# Inverting the nuclear stopping curve and locating its maximum

The nuclear stopping cross section is an energy-weighted integral over the elastic collisions an ion can make. Let $t$ be a scaled variable proportional to the product of the ion energy and the recoil energy. When the differential cross section $d\sigma/dt$ is a function of $t$ alone and is suitably regular (premises P2 and P3 below), this integral can be undone: the stopping curve determines the scattering function that generated it. For the reduced stopping $s_n$, the reduced energy $\epsilon$ and the scattering function $f$, all defined below, this page derives

$$s_n(\epsilon)=\frac{1}{\epsilon}\int_0^{\epsilon}f(x)\,dx,\qquad f(x)=\frac{d}{dx}\big[x\,s_n(x)\big],\qquad f(\epsilon^*)=s_n(\epsilon^*).$$

The last relation holds at every interior maximum $\epsilon^*$ of the stopping curve. We also find conditions under which that maximum exists and is unique, and then locate it for a model of arsenic in silicon.

## 1. Premises and conventions

An ion of atomic number $Z_1$, mass $M_1$ and laboratory kinetic energy $E$ moves through a target of atoms with atomic number $Z_2$, mass $M_2$ and number density $N$. We use SI units, with elementary charge $e$ and vacuum permittivity $\varepsilon_0$. A prime on a function denotes the derivative with respect to its argument.

**P1 (collisions).** The ion makes independent, elastic, nonrelativistic two-body collisions with randomly placed atoms that are initially at rest.

Let $d\sigma$ be the cross section for giving an atom a recoil energy between $T$ and $T+dT$. By P1 the mean number of such collisions in a path element $d\ell$ is $N\,d\ell\,d\sigma$, and each takes the energy $T$ from the ion. The mean nuclear energy loss per unit path length is therefore $NS_n$, where

$$S_n(E)=\int_0^{T_{\max}}T\,\frac{d\sigma}{dT}\,dT \tag{1}$$

is the nuclear stopping cross section, with the dimension of energy times area. On this page "stopping" means $S_n$ or its reduced form; energy given to electrons is not part of it.

### Kinematics

If the ion has speed $v$, the centre of mass moves at $v_c=M_1v/(M_1+M_2)$. In the centre-of-mass frame the target atom has speed $v_c$, and an elastic collision turns its velocity through the scattering angle $\theta$ without changing that speed. The change in its velocity has magnitude $2v_c\sin(\theta/2)$. Since the atom starts at rest in the laboratory, this is also its final laboratory speed. Its kinetic energy is then

$$T=T_{\max}\sin^2\frac{\theta}{2},\qquad T_{\max}=\gamma E,\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2}. \tag{2}$$

### Reduced variables

Choose a screening length $a$ that is fixed for the ion–target pair and independent of energy. The energy in the centre-of-mass frame is $E_c=M_2E/(M_1+M_2)$. The reduced energy is $E_c$ divided by the Coulomb energy of the two bare nuclei at separation $a$:

$$\epsilon=\frac{aE_c}{K}=\frac{E}{E_0},\qquad K=\frac{Z_1Z_2e^2}{4\pi\varepsilon_0},\qquad E_0=\frac{K}{a}\,\frac{M_1+M_2}{M_2}. \tag{3}$$

The collision variable $t$ and its square root $x$ are

$$t=\epsilon^2\,\frac{T}{T_{\max}},\qquad x=\sqrt t=\epsilon\sin\frac{\theta}{2}. \tag{4}$$

At a given ion energy, $x$ runs from $0$ for a grazing collision to $\epsilon$ for a head-on collision.

**P2 (one-variable scaling).** The differential cross section has the form

$$d\sigma=\pi a^2\,\frac{f(\sqrt t)}{2\,t^{3/2}}\,dt,\qquad 0<t\le\epsilon^2, \tag{5}$$

with the same dimensionless function $f$ at every ion energy. Thus the ion energy sets the upper limit of $t$, and at fixed $t$ it does not enter $f$.

**P3 (regularity).** The function $f(x)$ is non-negative and continuous for $x>0$, and it is integrable at $x=0$.

Non-negativity expresses that a cross section cannot be negative. Integrability at the origin makes the stopping finite, as Section 2 shows. Since $dt/dT=\epsilon^2/T_{\max}$ at fixed $E$, Eq. (5) is equivalent to

$$\frac{d\sigma}{dT}=\frac{\pi a^2\epsilon^2}{2T_{\max}}\,\frac{f(x)}{x^3}. \tag{6}$$

### The Coulomb case

The normalisation of $f$ can be made concrete with Rutherford's law for two unscreened point charges. In the centre-of-mass frame it reads $d\sigma/d\Omega=(K/4E_c)^2/\sin^4(\theta/2)$. Equations (3) and (4) give $K/E_c=a/\epsilon$ and $\sin^2(\theta/2)=t/\epsilon^2$, and the solid angle element is $d\Omega=2\pi\sin\theta\,d\theta=4\pi\,dt/\epsilon^2$. Hence

$$d\sigma=\frac{a^2}{16\epsilon^2}\,\frac{\epsilon^4}{t^2}\,\frac{4\pi\,dt}{\epsilon^2}=\frac{\pi a^2}{4t^2}\,dt .$$

Comparison with Eq. (5) gives $f(x)=1/(2x)$. This function satisfies P2, but it is not integrable at the origin and so violates P3. The model of Section 5 approaches it at large $x$ and satisfies P3.

## 2. From the cross section to the stopping curve

Insert $T=T_{\max}t/\epsilon^2$ and Eq. (5) into Eq. (1):

$$S_n=\frac{\pi a^2T_{\max}}{\epsilon^2}\int_0^{\epsilon^2}\frac{f(\sqrt t)}{2\sqrt t}\,dt .$$

The substitution $x=\sqrt t$ has $dx=dt/(2\sqrt t)$ and takes the upper limit to $\epsilon$, so

$$S_n=\frac{\pi a^2T_{\max}}{\epsilon^2}\,F(\epsilon),\qquad F(\epsilon)=\int_0^{\epsilon}f(x)\,dx . \tag{7}$$

By P3 the integral $F$ is finite. Now use $T_{\max}=\gamma E_0\epsilon$ and collect the factors that do not depend on energy into a stopping unit $S_0$. This defines the reduced stopping $s_n$:

$$S_n(E)=S_0\,s_n(E/E_0),\qquad S_0=\pi a^2\gamma E_0=4\pi aK\,\frac{M_1}{M_1+M_2}. \tag{8}$$

Equations (7) and (8) give the first result,

$$\boxed{\,s_n(\epsilon)=\frac{1}{\epsilon}\int_0^{\epsilon}f(x)\,dx\,} \tag{9}$$

The reduced stopping is the mean value of $f$ over the interval of $x$ that the ion can reach.

The same substitution shows how the energy loss is divided among collisions. Cutting the integral (1) off at $T=wT_{\max}$, with $0<w\le1$, replaces the upper limit in Eq. (7) by $\sqrt w\,\epsilon$. Wherever $s_n(\epsilon)>0$, the share of the stopping due to recoils below $wT_{\max}$ is therefore

$$\Phi(w)=\frac{F(\sqrt w\,\epsilon)}{F(\epsilon)}=\sqrt w\;\frac{s_n(\sqrt w\,\epsilon)}{s_n(\epsilon)}. \tag{10}$$

## 3. Inversion

### The formula

Multiply Eq. (9) by $\epsilon$ to obtain $\epsilon\,s_n(\epsilon)=F(\epsilon)$. By P2 the integrand of $F$ does not contain $\epsilon$, so the whole energy dependence of $F$ sits in its upper limit. By P3 the integrand is continuous there. The fundamental theorem of calculus then gives $F'(\epsilon)=f(\epsilon)$. This holds for every positive value of the argument, which we may rename $x$:

$$\boxed{\,f(x)=\frac{d}{dx}\big[x\,s_n(x)\big]=s_n(x)+x\,s_n'(x)\,} \tag{11}$$

In Eq. (11), $s_n(x)$ is the stopping curve evaluated at the reduced energy $x$. The value and slope of the curve at one energy thus fix $f$ at the head-on limit of that energy. By P2 the same value of $f$ describes the collisions with that $x$ at every higher ion energy.

The inverse is unique. Two functions that satisfy P3 and give the same stopping curve have the same $F$, and each equals $F'$.

### Which curves can be inverted

A proposed curve $s_n(\epsilon)$ comes from a function $f$ satisfying P3 if and only if the product $\epsilon\,s_n(\epsilon)$ has three properties:

1. It is continuously differentiable for $\epsilon>0$.
2. It is non-decreasing.
3. It tends to zero as $\epsilon\to0$.

To see that they are necessary, note that $\epsilon s_n=F$. The derivative of $F$ is $f$, which is continuous and non-negative, and $F(\epsilon)\to0$ at the origin because $f$ is integrable there.

To see that they are sufficient, define $f$ by Eq. (11). The first two properties make it continuous and non-negative. For $0<\delta<\epsilon$,

$$\int_\delta^{\epsilon}f(x)\,dx=\epsilon\,s_n(\epsilon)-\delta\,s_n(\delta).$$

By the third property the last term vanishes as $\delta\to0$. Hence $f$ is integrable at the origin and reproduces Eq. (9).

The third property has to be checked separately from the differentiation. Adding a term $C/\epsilon$ with constant $C\neq0$ to an admissible curve leaves the right side of Eq. (11) unchanged, but integrating that $f$ returns the curve without the added term.

### Logarithmic form

Where $s_n>0$, define the slope of the curve on doubly logarithmic axes, $n(\epsilon)=d\ln s_n/d\ln\epsilon$. Equation (11) becomes

$$f(\epsilon)=\big[1+n(\epsilon)\big]\,s_n(\epsilon). \tag{12}$$

Since $f\ge0$, the slope obeys $n\ge-1$: under P1–P3 the stopping cannot fall faster than $1/\epsilon$. For a power law $s_n=A\epsilon^{n}$ with $A>0$ and constant $n>-1$, the inversion gives a power law with the same exponent, $f=(1+n)Ax^{n}$.

### Laboratory form

For a collision with ion energy $E$ and recoil energy $T$, introduce the auxiliary energy $\tilde E=E_0x$. Equations (2)–(4) give $\tilde E=\sqrt{ET/\gamma}$, which lies between $0$ and $E$. By Eqs. (8) and (11), $S_0f(x)=d[\tilde E S_n(\tilde E)]/d\tilde E$. The remaining factor in Eq. (6), divided by $S_0$, is

$$\frac{\pi a^2\epsilon^2}{2T_{\max}x^3S_0}=\frac{E}{2\gamma^2\tilde E^3}=\frac{1}{2\sqrt{\gamma E}\;T^{3/2}} .$$

Multiplying the two expressions gives

$$\frac{d\sigma}{dT}=\frac{1}{2\sqrt{\gamma E}\;T^{3/2}}\;\frac{d}{d\tilde E}\Big[\tilde E\,S_n(\tilde E)\Big]_{\tilde E=\sqrt{ET/\gamma}} . \tag{13}$$

The screening length has cancelled. The stopping curve up to the energy $E$, together with the mass factor $\gamma$, determines the whole recoil spectrum at $E$.

### Why P2 is needed

Without P2, different recoil spectra can share one stopping curve. Take scattering that is isotropic in the centre-of-mass frame, with a constant total cross section $\sigma_0$. Since $d\Omega/4\pi=dT/T_{\max}$, its spectrum is $d\sigma/dT=\sigma_0/T_{\max}$, and Eq. (1) gives $S_n=\sigma_0\gamma E/2$. Solving Eq. (6) for $f$ gives $2\sigma_0x^3/(\pi a^2\epsilon^2)$. This depends on $\epsilon$ at fixed $x$, so P2 is violated.

Applied to the same stopping curve, Eq. (13) returns $d\sigma/dT=\sigma_0/(2T)$. Both spectra give the stopping $\sigma_0T_{\max}/2$, but their second moments $\int T^2d\sigma$ are $\sigma_0T_{\max}^2/3$ and $\sigma_0T_{\max}^2/4$, respectively. The inversion therefore selects the one cross section of the form (5) that has the given stopping. It recovers the original cross section when that cross section satisfies P2 and P3.

## 4. The maximum condition

### Necessary condition

By P3 and Eq. (9), $s_n$ is continuously differentiable for $\epsilon>0$. Rearranging Eq. (11) gives

$$s_n'(\epsilon)=\frac{f(\epsilon)-s_n(\epsilon)}{\epsilon}. \tag{14}$$

The stopping rises where $f$ exceeds its own running mean $s_n$, and it falls where $f$ lies below that mean. Call a maximum *interior* if it lies at a finite $\epsilon^*>0$ inside the energy interval considered. By Fermat's theorem the derivative of a differentiable function vanishes at such a point, so

$$\boxed{\,f(\epsilon^*)=s_n(\epsilon^*)\,} \tag{15}$$

Drawn against the same axis, the scattering function and the stopping curve meet at every interior stopping maximum. A maximum at the end of a restricted energy interval need not satisfy Eq. (15). For example, a power law with $n>0$ is largest at the upper end, where $f=(1+n)s_n>s_n$.

### Telling a maximum from a minimum

Equation (15) holds at every stationary point, so a further test is needed. Suppose that $f$ is continuously differentiable. Differentiating $\epsilon s_n'=f-s_n$ gives $\epsilon s_n''=f'-2s_n'$. At a stationary point $s_n'=0$, and therefore

$$s_n''(\epsilon^*)=\frac{f'(\epsilon^*)}{\epsilon^*}. \tag{16}$$

A crossing at which $f$ is falling is a strict local maximum, and one at which $f$ is rising is a strict local minimum. If $f'(\epsilon^*)=0$, the second derivative does not decide.

A minimum is compatible with P3. The positive function $f=1-2x+3x^2$ gives $s_n=1-\epsilon+\epsilon^2$. The two curves meet at $\epsilon=1/2$, where both equal $3/4$ and $f'=1$, so this crossing is a minimum.

### Existence and uniqueness

One more premise guarantees a single stopping peak.

**P4 (single-peaked scattering function).** The function $f$ is continuously differentiable for $x>0$ and tends to zero as $x\to0$ and as $x\to\infty$. There is a point $x_p$ such that $f'>0$ for $x<x_p$ and $f'<0$ for $x>x_p$.

Under P4, $f$ is positive for all $x>0$, and so is its mean $s_n$. We first show that $s_n\to0$ at high energy. For any $\delta>0$ there is an $X$ beyond which $f<\delta$. Splitting the integral (9) at $X$ gives $s_n(\epsilon)<F(X)/\epsilon+\delta$ for $\epsilon>X$. The first term vanishes as $\epsilon\to\infty$, and $\delta$ is arbitrary, which proves the claim.

Next define

$$g(\epsilon)=\epsilon^2s_n'(\epsilon)=\epsilon f(\epsilon)-F(\epsilon),\qquad g'(\epsilon)=\epsilon f'(\epsilon).$$

The function $g$ has the sign of $s_n'$ and tends to zero at the origin. It increases up to $x_p$, so it is positive on $0<\epsilon\le x_p$. Beyond $x_p$ it decreases strictly. If it never became negative, $s_n$ would be positive and non-decreasing, which contradicts $s_n\to0$. Hence $g$ has a single zero $\epsilon^*$, at which it changes from positive to negative.

Under P1–P4, Eq. (15) therefore has one positive solution, and that solution is the global maximum of the stopping. Because the zero lies beyond $x_p$, where $f$ is falling,

$$\epsilon^*>x_p,\qquad s_n(\epsilon^*)=f(\epsilon^*)<f(x_p).$$

The stopping peak lies at a larger argument than the peak of $f$, and it is lower.

### Shape of the peak

Equation (12) gives $n=f/s_n-1$, so $dn/d\ln\epsilon=\epsilon\,(f's_n-fs_n')/s_n^2$. At the peak $s_n'=0$ and $s_n=f$, and this derivative reduces to $\epsilon f'/f$. Taylor's theorem in the variable $z=\ln(\epsilon/\epsilon^*)$ then gives

$$\ln\frac{s_n(\epsilon)}{s_n(\epsilon^*)}=-\frac{\beta}{2}\,z^2+o(z^2),\qquad \beta=-\left.\frac{d\ln f}{d\ln x}\right|_{x=\epsilon^*}. \tag{17}$$

Under P4, $\beta>0$. The logarithmic slope of $f$ at the crossing sets the curvature of the stopping peak on logarithmic axes.

### Consequences for the recoils

Since $E_0$ and $S_0$ do not depend on energy, the laboratory peak lies at $E^*=E_0\epsilon^*$ and has the height $S_n^*=S_0f(\epsilon^*)$. For a head-on collision $\tilde E=E$, and Eq. (13) reads $2T_{\max}^2\,d\sigma/dT=S_n+E\,dS_n/dE$. The last term vanishes at the peak, leaving

$$S_n^*=2\,T_{\max}^2\left.\frac{d\sigma}{dT}\right|_{T=T_{\max}}\qquad\text{at }E=E^*. \tag{18}$$

This is the maximum condition in laboratory quantities: the peak stopping fixes the differential cross section for head-on collisions at the peak energy.

At the global maximum the ratio of stopping values in Eq. (10) is less than one for $w<1$, so $\Phi(w)<\sqrt w$. With $w=1/4$, this shows that recoils above $T_{\max}/4$ carry more than half of the nuclear energy loss at the peak.

## 5. A model curve with a closed-form inverse

Assume the following stopping curve, with one positive parameter $\lambda$:

$$s_n(\epsilon)=\frac{9}{8\epsilon}\,B(u),\qquad B(u)=\operatorname{arsinh}u-\frac{u}{\sqrt{1+u^2}},\qquad u=(2\lambda)^{1/3}\epsilon^{4/9}. \tag{19}$$

To invert it we need two derivatives:

$$B'(u)=\frac{1}{(1+u^2)^{1/2}}-\frac{1}{(1+u^2)^{3/2}}=\frac{u^2}{(1+u^2)^{3/2}},\qquad \frac{du}{d\epsilon}=\frac{4u}{9\epsilon}.$$

Both are continuous and positive for $\epsilon>0$, and $B(0)=0$. The product $\epsilon s_n=9B/8$ thus has the three properties of Section 3. Equation (11) and the chain rule give

$$f(x)=\frac{u^3}{2x\,(1+u^2)^{3/2}}=\frac{\lambda\,x^{1/3}}{(1+u^2)^{3/2}}, \tag{20}$$

where $u$ is now evaluated at $x$, so that $u^3=2\lambda x^{4/3}$.

At large $x$ the first form approaches the Coulomb function $1/(2x)$. At small $x$ the second form approaches $\lambda x^{1/3}$. In that limit $B\simeq u^3/3$ and $s_n\simeq\tfrac34\lambda\epsilon^{1/3}$, in agreement with Eq. (12) for $n=1/3$.

Since $u^2\propto x^{8/9}$, the logarithmic slope of $f$ is

$$\frac{d\ln f}{d\ln x}=\frac13-\frac43\,\frac{u^2}{1+u^2}=\frac{1-3u^2}{3(1+u^2)}. \tag{21}$$

It changes sign once, from positive to negative, at $u^2=1/3$. Together with the two limits, this establishes P4, with $x_p=3^{-9/8}(2\lambda)^{-3/4}$. The model therefore has a single stopping peak.

To find the peak, insert Eqs. (19) and (20) into Eq. (15) and multiply by $2\epsilon$:

$$\frac94\left[\operatorname{arsinh}u-\frac{u}{\sqrt{1+u^2}}\right]=\frac{u^3}{(1+u^2)^{3/2}}. \tag{22}$$

By Section 4 this equation has one positive root $u_*$. The parameter $\lambda$ does not appear in it. Equations (17) and (19)–(21) then give

$$\epsilon^*=\frac{u_*^{9/4}}{(2\lambda)^{3/4}},\qquad s_n(\epsilon^*)=\frac{u_*^3}{2\epsilon^*(1+u_*^2)^{3/2}},\qquad \beta=\frac{3u_*^2-1}{3(1+u_*^2)}. \tag{23}$$

Using $E_0\propto1/a$ and $S_0\propto a$, we find $E^*\propto a^{-1}\lambda^{-3/4}$ and $S_n^*\propto a\lambda^{3/4}$. Their product contains neither parameter. With $E_0S_0=4\pi K^2M_1/M_2$ from Eqs. (3) and (8), it is

$$E^*S_n^*=2\pi K^2\,\frac{M_1}{M_2}\,\frac{u_*^3}{(1+u_*^2)^{3/2}}. \tag{24}$$

## 6. Numerical illustration: peak nuclear stopping of As in Si

Take an arsenic ion with $Z_1$ = 33 and $M_1$ = 74.92 amu, and silicon atoms with $Z_2$ = 14 and $M_2$ = 28.09 amu. We model the target as a random medium with an assumed density $N$ = 5 × 10²² cm⁻³. We use the curve (19) with an assumed $\lambda$ = 1.3, and we assume the screening length

$$a=\frac12\left(\frac{3\pi}{4}\right)^{2/3}\frac{a_0}{\sqrt{Z_1^{2/3}+Z_2^{2/3}}},$$

where $a_0$ is the Bohr radius. The results below rest on these assumptions and on P1–P3, and they belong to this model of As in Si.

**Scales.** The screening length is $a$ = 0.0117 nm. Equations (2), (3) and (8) give $\gamma$ = 0.793, $E_0$ = 209 keV and $S_0$ = 71.0 eV nm².

**Reduced peak.** The root of Eq. (22) is $u_*$ = 0.8065. By Eq. (23) the curves cross at $\epsilon^*$ = 0.301, where $f$ and $s_n$ both equal 0.411. The scattering function itself peaks earlier and higher, at $x_p$ = 0.142 with $f(x_p)$ = 0.440.

**Laboratory peak.** The stopping is greatest at $E^*$ = 62.9 keV, where $S_n^*$ = 29.2 eV nm². At the assumed density, the mean nuclear energy loss per unit path length there is $NS_n^*$ = 1.46 keV/nm.

The table follows the crossing. Its $s_n$ column comes from Eq. (19), its $f$ column from Eq. (20), and its slope $n=f/s_n-1$ from Eq. (12).

| $E$ (keV) | $\epsilon$ | $s_n$ | $f$ | $n$ | $S_n$ (eV nm²) |
|---|---|---|---|---|---|
| 10 | 0.0479 | 0.318 | 0.395 | 0.242 | 22.6 |
| 30 | 0.144 | 0.391 | 0.440 | 0.125 | 27.8 |
| 62.9 (peak) | 0.301 | 0.411 | 0.411 | 0 | 29.2 |
| 100 | 0.479 | 0.402 | 0.364 | −0.0940 | 28.6 |
| 300 | 1.44 | 0.319 | 0.214 | −0.328 | 22.6 |

Below the peak $f>s_n$ and the slope is positive. Above it $f<s_n$ and the slope lies between $-1$ and $0$, as Eqs. (12) and (14) require.

The reduced energy $\epsilon$ runs along the logarithmic axis of the figure, which shows the stopping curve (19) and the scattering function (20), evaluated at $x=\epsilon$, for fixed $\lambda$ = 1.3. The function $f$ peaks first, at $x_p$ = 0.142, and its running mean $s_n$ keeps rising as long as $f$ lies above it. The falling $f$ cuts the stopping curve exactly at its maximum, $\epsilon^*$ = 0.301, which corresponds to $E^*$ = 62.9 keV for As in Si.

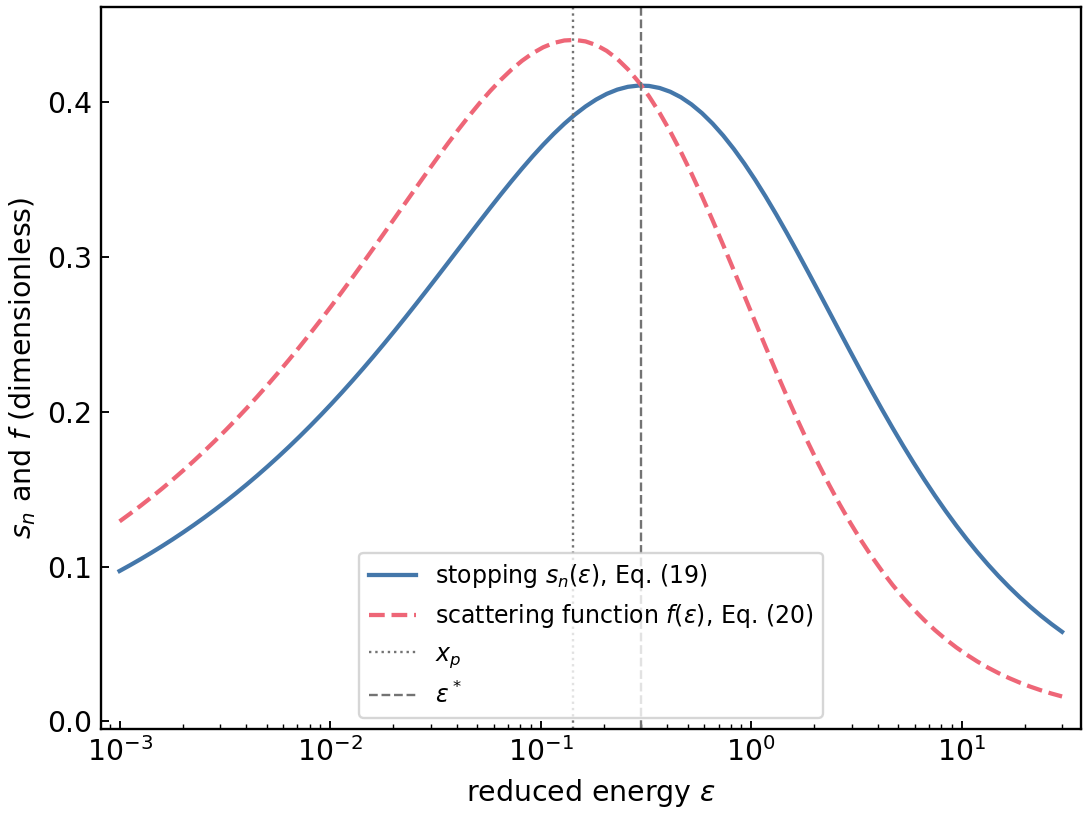

**Width.** The curvature parameter is $\beta$ = 0.192. Solving Eq. (19) numerically shows that the stopping exceeds 0.9 times its peak value between 20.6 keV and 173 keV. The quadratic term of Eq. (17) taken alone puts these two energies at 22.1 keV and 179 keV.

**Recoils at the peak.** At $E^*$ the largest energy a silicon atom can receive is $T_{\max}$ = 49.9 keV. Equation (18) turns the peak stopping into the head-on differential cross section, $d\sigma/dT=S_n^*/(2T_{\max}^2)$ = 5.86 × 10⁻⁶ nm²/keV. By Eq. (10), recoils above $T_{\max}/4$ = 12.5 keV carry 52.1 % of the nuclear energy loss of the arsenic ion at its stopping maximum.